# Kramers–Kronig relations and intensity sum rule for spin resonance

## Result

A static field $B_0$ lies along $z$, and the resonance frequency is $\omega_0=\gamma B_0>0$. The drive is linear, $B_x(t)=2B_1\cos\omega t$, and the **linear susceptibility** $\chi=\chi'-i\chi''$ is defined by

$$M_x(t)=\mathrm{Re}\left[\chi(\omega)\,\frac{2B_1}{\mu_0}\,e^{i\omega t}\right].$$

With $\chi_0=\chi(0)$,

$$\chi'(\omega)=\frac{1}{\pi}\,\mathrm{P}\!\int_{-\infty}^{\infty}\frac{\chi''(\omega')}{\omega'-\omega}\,d\omega',\qquad \chi_0=\frac{2}{\pi}\int_0^\infty\frac{\chi''(\omega)}{\omega}\,d\omega,\tag{1}$$

$$\frac{P}{V}=\frac{2\omega\chi''B_1^2}{\mu_0}.\tag{2}$$

A narrow line of normalised shape $g$ has $\chi''=\frac{\pi}{2}\chi_0\omega_0\,g(\omega-\omega_0)$.

For a line of any width, take the Gaussian $g(\Delta)=e^{-\Delta^2/2\sigma^2}/(\sigma\sqrt{2\pi})$ as the spectrum of the transverse relaxation. Then

$$\chi''=\frac{\pi}{2}\chi_0\,\omega\,[g(\omega-\omega_0)+g(\omega+\omega_0)],\tag{3}$$

$$\chi'=\chi_0\left\{1-\frac{\omega}{\sqrt2\,\sigma}\,[F(x_-)+F(x_+)]\right\},\qquad x_\pm=\frac{\omega\pm\omega_0}{\sqrt2\,\sigma},\tag{4}$$

where $F(x)=e^{-x^2}\int_0^x e^{y^2}dy$ is the Dawson function.

**Premises.** The response is linear, causal and constant in time, with an absolutely integrable response function. The medium is axially symmetric about $z$. The field made by the magnetisation itself is left out.

## Wrong attempt

**This attempt is wrong. Its answer is not to be used.**

The **circular susceptibility** $\chi_+=\chi_+'-i\chi_+''$ is defined by $M_x+iM_y=\chi_+(\omega)\,(B_1/\mu_0)\,e^{i\omega t}$ for a field of amplitude $B_1$ turning in the resonant sense.

- **Line A.** For the Gaussian spectrum, $\chi_+''=\pi\chi_0\,\omega\,g(\omega-\omega_0)$.
- **Line B.** The drive is linear with amplitude $2B_1$, so $P/V=2\omega\chi''B_1^2/\mu_0$.
- **Line C.** The absorption is that of the resonance, so $\chi''=\chi_+''$.
- **Wrong answer.** $P/V=2\pi\chi_0\,\omega^2 g(\omega-\omega_0)\,B_1^2/\mu_0$.

## Symptom

Put the $\chi''$ of line C into the sum rule (1):

$$\frac{2}{\pi}\int_0^\infty\pi\chi_0\,g(\omega-\omega_0)\,d\omega=\chi_0\left[1+\mathrm{erf}\frac{\omega_0}{\sqrt2\,\sigma}\right].$$

This exceeds $\chi_0$ for every $\omega_0>0$ and tends to $2\chi_0$ for $\sigma/\omega_0\to0$. The absorption claims more static susceptibility than the sample has.

## Faulty line

Line C is at fault. Lines A and B are both right, but A holds for a circular susceptibility and B needs a linear one. The relation between the two is

$$\chi''(\omega)=\tfrac12\,[\chi_+''(\omega)-\chi_+''(-\omega)].\tag{5}$$

## Mended derivation

**Causality.** Let $R(t)$ be the real response function, zero for $t<0$. Then $\chi(\omega)=\int_0^\infty R(t)e^{-i\omega t}dt$, so that $\chi'=\int_0^\infty R\cos\omega t\,dt$ and $\chi''=\int_0^\infty R\sin\omega t\,dt$. For $t>0$, the substitution $\omega'=\omega+u$ gives

$$\mathrm{P}\!\int_{-\infty}^{\infty}\frac{\sin\omega't}{\omega'-\omega}\,d\omega'=\cos\omega t\int_{-\infty}^{\infty}\frac{\sin ut}{u}\,du=\pi\cos\omega t,$$

because the part with $\cos(ut)/u$ is odd in $u$. Multiplication by $R(t)/\pi$ and integration over $t$ give the first relation in (1). The integrals over finite symmetric ranges of $u$ are bounded uniformly in $t$, and $R$ is absolutely integrable, so the order of integration may be exchanged. At $\omega=0$ the integrand $\chi''(\omega')/\omega'$ is even, which gives the sum rule.

**Narrow line.** Put $\chi''=A\,g(\omega-\omega_0)$ for $\omega>0$, with $g$ concentrated at $\omega_0$. The integral of $\chi''/\omega$ tends to $A/\omega_0$, so $A=\frac{\pi}{2}\chi_0\omega_0$.

**From circular to linear.** Axial symmetry gives $M_x+iM_y$ as the response to $B_x+iB_y$ with one complex function $R_+$, whose real part is $R$. Hence

$$\chi(\omega)=\tfrac12\,[\chi_+(\omega)+\chi_+^*(-\omega)],$$

and its imaginary part is (5).

**Gaussian spectrum.** Let the transverse magnetisation relax as $\varphi_+(t)=e^{i\omega_0t-\sigma^2t^2/2}$ after a small transverse field is switched off. Then $R_+=-\chi_0\,d\varphi_+/dt$, and integration by parts gives

$$\chi_+=\chi_0\left[1-i\omega\int_0^\infty e^{-i(\omega-\omega_0)t-\sigma^2t^2/2}\,dt\right].$$

The real part of the integral is $\pi g(\omega-\omega_0)$, which is line A. Its imaginary part is $-(\sqrt2/\sigma)F(x_-)$. Combining $\omega$ and $-\omega$, with $g$ even and $F$ odd, gives (3) and (4).

For $\sigma/\omega_0\to0$ at fixed $x_-$, $F(x_+)\to0$ and $\sigma\chi'/(\omega_0\chi_0)\to-F(x_-)/\sqrt2$. The Gaussian absorption of a narrow line thus has a Dawson-function dispersion.

**Power.** The moments take up the mean power $P/V=-\langle M_x\,dB_x/dt\rangle$. With $M_x=(2B_1/\mu_0)(\chi'\cos\omega t+\chi''\sin\omega t)$, the $\chi'$ term averages to zero and the $\chi''$ term gives (2). Inserting (3),

$$\frac{P}{V}=\frac{\pi\chi_0\,\omega^2B_1^2}{\mu_0}\,[g(\omega-\omega_0)+g(\omega+\omega_0)].$$

**Cross-check.** One circular field of amplitude $B_1$ delivers $\omega\chi_+''(\omega)B_1^2/\mu_0$. The linear drive is the sum of two such fields with opposite senses, which deliver $\omega[\chi_+''(\omega)-\chi_+''(-\omega)]B_1^2/\mu_0$ in total. By (5) this equals (2).

## Size of the error for a broad Gd³⁺ line

The wrong power divided by the right one is

$$\frac{P_{\text{wrong}}}{P_{\text{right}}}=\frac{2\,g(\omega-\omega_0)}{g(\omega-\omega_0)+g(\omega+\omega_0)}=\frac{2}{1+e^{-2\omega\omega_0/\sigma^2}}.$$

A model layer stands for Gd$_2$O$_3$. It has an assumed g-factor of 2, an assumed Gaussian width $\sigma/\gamma$ of 0.3 T (standard deviation) and an assumed $\chi_0$ of 0.01. At 9.5 GHz the resonance field is $B_r=\omega/\gamma=$ 0.339 T, so the width is 0.884 of the resonance field.

With $B_1=$ 0.01 mT and $B_0=B_r$:

| Quantity | Right | Wrong |
|---|---|---|
| $\chi''$ | 0.00764 | 0.0142 |
| $P/V$ in W/cm³ | 0.0726 | 0.135 |
| Sum-rule integral divided by $\chi_0$ | 1 | 1.74 |

The wrong power is too large by a factor of 1.86, that is by 85.6 %. The factor stays below 2 because the counter-rotating half of the drive is absorbed too.

In a field sweep at fixed $\omega$ and $\sigma$, the factor depends on $B_0$:

| $B_0/B_r$ | $P_{\text{wrong}}/P_{\text{right}}$ |
|---|---|
| 0 | 1 |
| 1/2 | 1.56 |
| 1 | 1.86 |
| 2 | 1.99 |

The factor rises from 1 at zero field towards 2 at high field. Halving the wrong curve therefore does not restore the right one: the slip changes the line shape as well as the intensity. The cure is to form $\chi''$ from both senses of rotation by (5) before using (2).

Where in a field sweep does halving the wrong power fail? The plot shows the right, wrong and halved wrong $P/V$ against $B_0$ at 9.5 GHz, with $\sigma/\gamma=$ 0.3 T, $\chi_0=$ 0.01 and $B_1=$ 0.01 mT held fixed. The halved curve merges with the right one at high field but falls away from it below $B_r$, down to half the right power at zero field, where the unhalved wrong curve meets the right one.

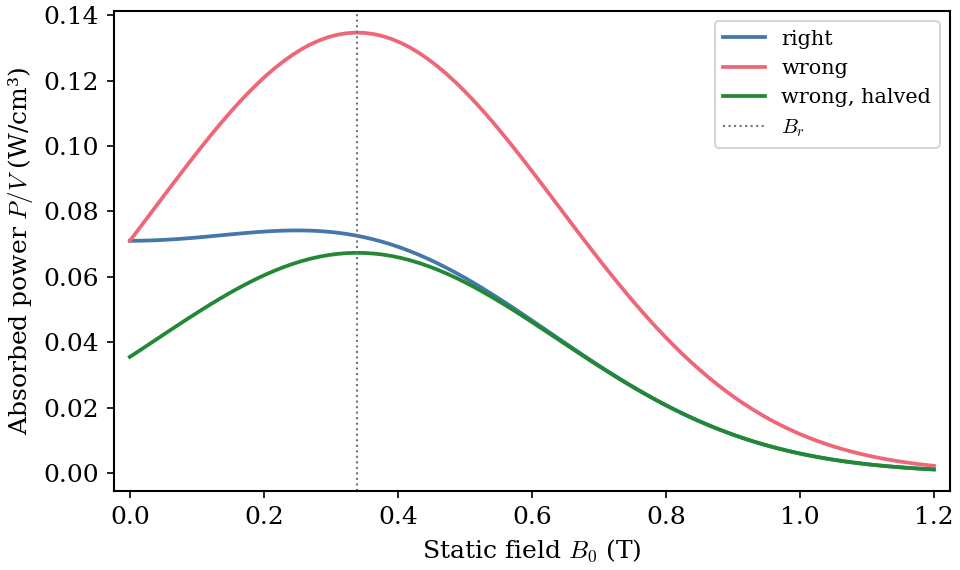

